# Planar negative streamer front: speed and ionisation level

## Model and conventions

A planar front moves towards $+x$ into gas that holds no electrons. The electric field points along $-x$ and has magnitude $E(x,t)$, so electrons drift towards $+x$ with velocity $\mu E$. The electron density is $n$, the ion density is $n_i$, and $e>0$ is the elementary charge. Ions are immobile; $\mu>0$ and $D>0$ are constant. Photoionisation, attachment and recombination are left out:

$$\partial_t n=-\partial_x(\mu E n)+D\,\partial_x^2 n+\mu E\,\alpha(E)\,n,\qquad \partial_t n_i=\mu E\,\alpha(E)\,n,$$

$$\partial_x E=\frac{e}{\varepsilon_0}(n-n_i).$$

The ionisation coefficient $\alpha(E)$ is smooth and non-decreasing, with $\alpha(0)=0$. Far ahead, $E=E_0$ is constant and $\alpha_0=\alpha(E_0)>0$.

## Problem 1: the front in its own frame

A front of fixed shape moves with speed $v>0$ and depends on $\xi=x-vt$. It has $n>0$ and $E>0$, and levels off to a uniform state with density $n_b>0$ behind. Find the relation between field and electron flux, the field behind the front, and the sign of $E'=dE/d\xi$.

**Solution.** Subtract the ion equation from the electron equation. The ionisation terms cancel, and integration from the empty gas ahead gives $v(n-n_i)=\mu En-Dn'$. With Poisson's equation,

$$vE'=\frac{e}{\varepsilon_0}\left(\mu En-Dn'\right),\qquad -v\,n_i'=\mu E\,\alpha(E)\,n. \tag{1}$$

In the uniform state behind, $E'=n'=0$. Equation (1) then gives $E=0$, and Poisson's equation gives $n=n_i=n_b$.

Suppose $E'=0$ at some point $\xi_0$. There $n'=\mu En/D>0$ and $n_i'\le 0$, so $E''=(e/\varepsilon_0)(n'-n_i')>0$. Every zero of $E'$ is therefore a change from negative to positive, and there is at most one. If there were one, $E$ would fall with $\xi$ all the way from $-\infty$ to $\xi_0$, which is impossible because it starts at zero and stays positive. Hence $E'$ has one sign, and since $E$ goes from $0$ to $E_0$, $E'>0$ throughout.

## Problem 2: the lowest possible speed

Linearise ahead of the front and find which speeds permit a positive density that decays to zero.

**Solution.** Far ahead $E\to E_0$, and the term $n\,\partial_xE$ is of second order in the densities. Inserting $n\propto\exp[-\lambda(x-vt)]$ gives

$$v(\lambda)=\mu E_0+D\lambda+\frac{\mu E_0\alpha_0}{\lambda}. \tag{2}$$

Completing the square yields

$$v(\lambda)=v^*+\frac{D(\lambda-\lambda^*)^2}{\lambda},\qquad \lambda^*=\sqrt{\frac{\mu E_0\alpha_0}{D}},$$

$$v^*=\mu E_0+2\sqrt{D\mu E_0\alpha_0}. \tag{3}$$

Real positive $\lambda$ thus requires $v\ge v^*$. For lower speeds the two roots $\lambda$ are either complex, which makes $n$ oscillate through zero, or real and negative, which makes $n$ grow ahead. Neither is allowed, so $v\ge v^*$.

At $v=v^*$ the roots coincide. The tail is $(a+b\xi)\exp(-\xi/\ell^*)$ with constants $a$, $b$ and decay length

$$\ell^*=\frac{1}{\lambda^*}=\sqrt{\frac{D}{\mu E_0\alpha_0}}. \tag{4}$$

## Problem 3: steep initial data select $v^*$

Let the initial electron density be bounded and steep: $n(x,0)\le C\exp(-\lambda^*x)$ for all $x$, with a constant $C$. Take as premises that during the evolution $0\le E\le E_0$ and $\partial_xE\ge0$, with $\partial_xE$ bounded, and that the solution approaches a front of the kind in Problem 1. Show that its speed is $v^*$.

**Solution.** Compare $n$ with $w=C\exp[-\lambda^*(x-v^*t)]$. Treat $E(x,t)$ as a given coefficient, so that the electron equation is linear in $n$. Inserting $w$ leaves

$$\partial_tw+\partial_x(\mu Ew)-D\,\partial_x^2w-\mu E\alpha(E)w$$

$$=\mu w\left[(E_0-E)\lambda^*+E_0\alpha_0-E\alpha(E)+\partial_xE\right]\ge0.$$

Each difference in the bracket is non-negative, because $E\le E_0$ and $\alpha$ is non-decreasing. By the comparison principle for linear parabolic equations, $n\le w$ at all later times. A point where $n$ has a fixed value $n_1>0$ therefore obeys

$$x\le v^*t+\frac{1}{\lambda^*}\ln\frac{C}{n_1}.$$

The long-time speed cannot exceed $v^*$. Problem 2 excludes a lower one, so $v=v^*$. The front is *pulled*: the linearised equation ahead of it fixes its speed.

## Problem 4: the ionisation left behind

Find $n_b$ for small $D$, and bound the effect of diffusion.

**Solution.** Equation (1) gives $\mu En=(\varepsilon_0/e)vE'+Dn'$. Put this into the ion equation and integrate from $\xi$ to $+\infty$. Since $E'>0$, the field can serve as integration variable. Integrating the diffusion term by parts gives

$$n_i(\xi)=\frac{\varepsilon_0}{e}\int_E^{E_0}\alpha\,dE'-\frac Dv\left[\alpha(E)\,n+\int_E^{E_0}\frac{d\alpha}{dE'}\,n\,dE'\right]. \tag{5}$$

Here $E'$ under the integrals denotes a field value. Behind the front $E=0$ and $\alpha(0)=0$, so

$$n_b=n_0-\frac Dv\int_0^{E_0}\frac{d\alpha}{dE'}\,n\,dE',\qquad n_0=\frac{\varepsilon_0}{e}\int_0^{E_0}\alpha(E')\,dE'. \tag{6}$$

The subtracted term is non-negative, so $n_b\le n_0$.

To bound it, look at the maximum of $n$. If it lies inside the front, $n'=0$ there and $n(1-\mu E/v)=n_i$. Equation (5) gives $n_i\le(\varepsilon_0/e)\alpha_0(E_0-E)$, while $v\ge\mu E_0$ gives $1-\mu E/v\ge(E_0-E)/E_0$. Hence $n\le(\varepsilon_0/e)\alpha_0E_0$. If instead the largest value is approached far behind, it is $n_b\le n_0$, which obeys the same bound. Therefore

$$0\le\frac{n_0-n_b}{n_0}\le\delta,\qquad \delta=\frac{D\alpha_0}{v}\,\frac{\alpha_0E_0}{\int_0^{E_0}\alpha(E')\,dE'}. \tag{7}$$

As $D\to0$ at fixed $\mu$, $E_0$ and $\alpha(E)$, $v\ge\mu E_0$ forces $\delta\to0$ and $n_b\to n_0$. The mobility does not appear in $n_0$.

## Problem 5: nitrogen at 1 bar

Pure N₂ is at 1 bar and 300 K, with 100 kV/cm ahead of the front. Represent it by a model gas with assumed coefficients for this state: $\mu=$ 400 cm²/(V s), $D=$ 2000 cm²/s and $\alpha(E)=A\exp(-B/E)$, where $A=$ 4000 cm⁻¹ and $B=$ 200 kV/cm. Set $\alpha(0)=0$. Find the speed, the decay length and the ionisation level under the premises of Problems 1 to 4.

**Solution.** The ionisation coefficient ahead is $\alpha_0=$ 541 cm⁻¹, and the drift velocity is $\mu E_0=$ 4.00 × 10⁵ m/s. Equation (3) gives

$v^*=$ 5.32 × 10⁵ m/s,

which is 1.33 times the drift velocity. Equation (4) gives

$\ell^*=$ 3.04 µm.

The front speed $v^*$ nearly coincides with the drift velocity $\mu E_0$ at the low-field end and pulls away from it as the field rises. Both are plotted against the field $E_0$ ahead of the front, with $\mu=$ 400 cm²/(V s), $D=$ 2000 cm²/s, $A=$ 4000 cm⁻¹ and $B=$ 200 kV/cm held fixed.

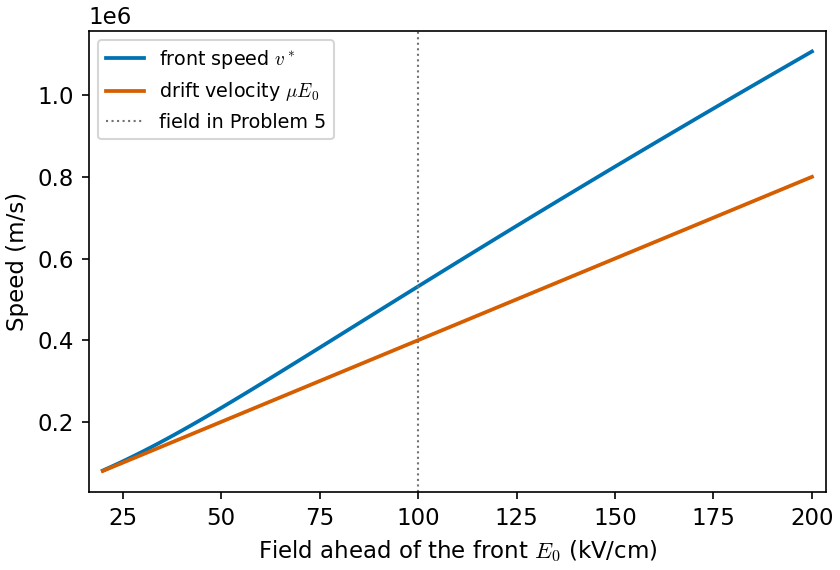

For the ionisation level, integrate by parts and substitute $s=B/E'$:

$$\int_0^{E_0}\alpha\,dE'=A\left[E_0\exp(-B/E_0)-B\,E_1(B/E_0)\right],\qquad E_1(z)=\int_z^\infty\frac{\exp(-s)}{s}\,ds.$$

Equation (6) then yields

$n_0=$ 8.30 × 10¹² cm⁻³.

With $v=v^*$, equation (7) gives $\delta=$ 0.0734. Diffusion thus lowers the level by less than a tenth, and $n_b$ lies between 7.69 × 10¹² cm⁻³ and $n_0$.

The ideal-gas density is $p/(k_BT)=$ 2.41 × 10¹⁹ cm⁻³, so $n_0$ corresponds to an ionised fraction of 3.44 × 10⁻⁷.

| Quantity for the model gas | Value |
|---|---|
| Front speed $v^*$ | 5.32 × 10⁵ m/s |
| Decay length $\ell^*$ | 3.04 µm |
| Small-$D$ ionisation level $n_0$ | 8.30 × 10¹² cm⁻³ |
| Bound $\delta$ on the relative reduction by diffusion | 0.0734 |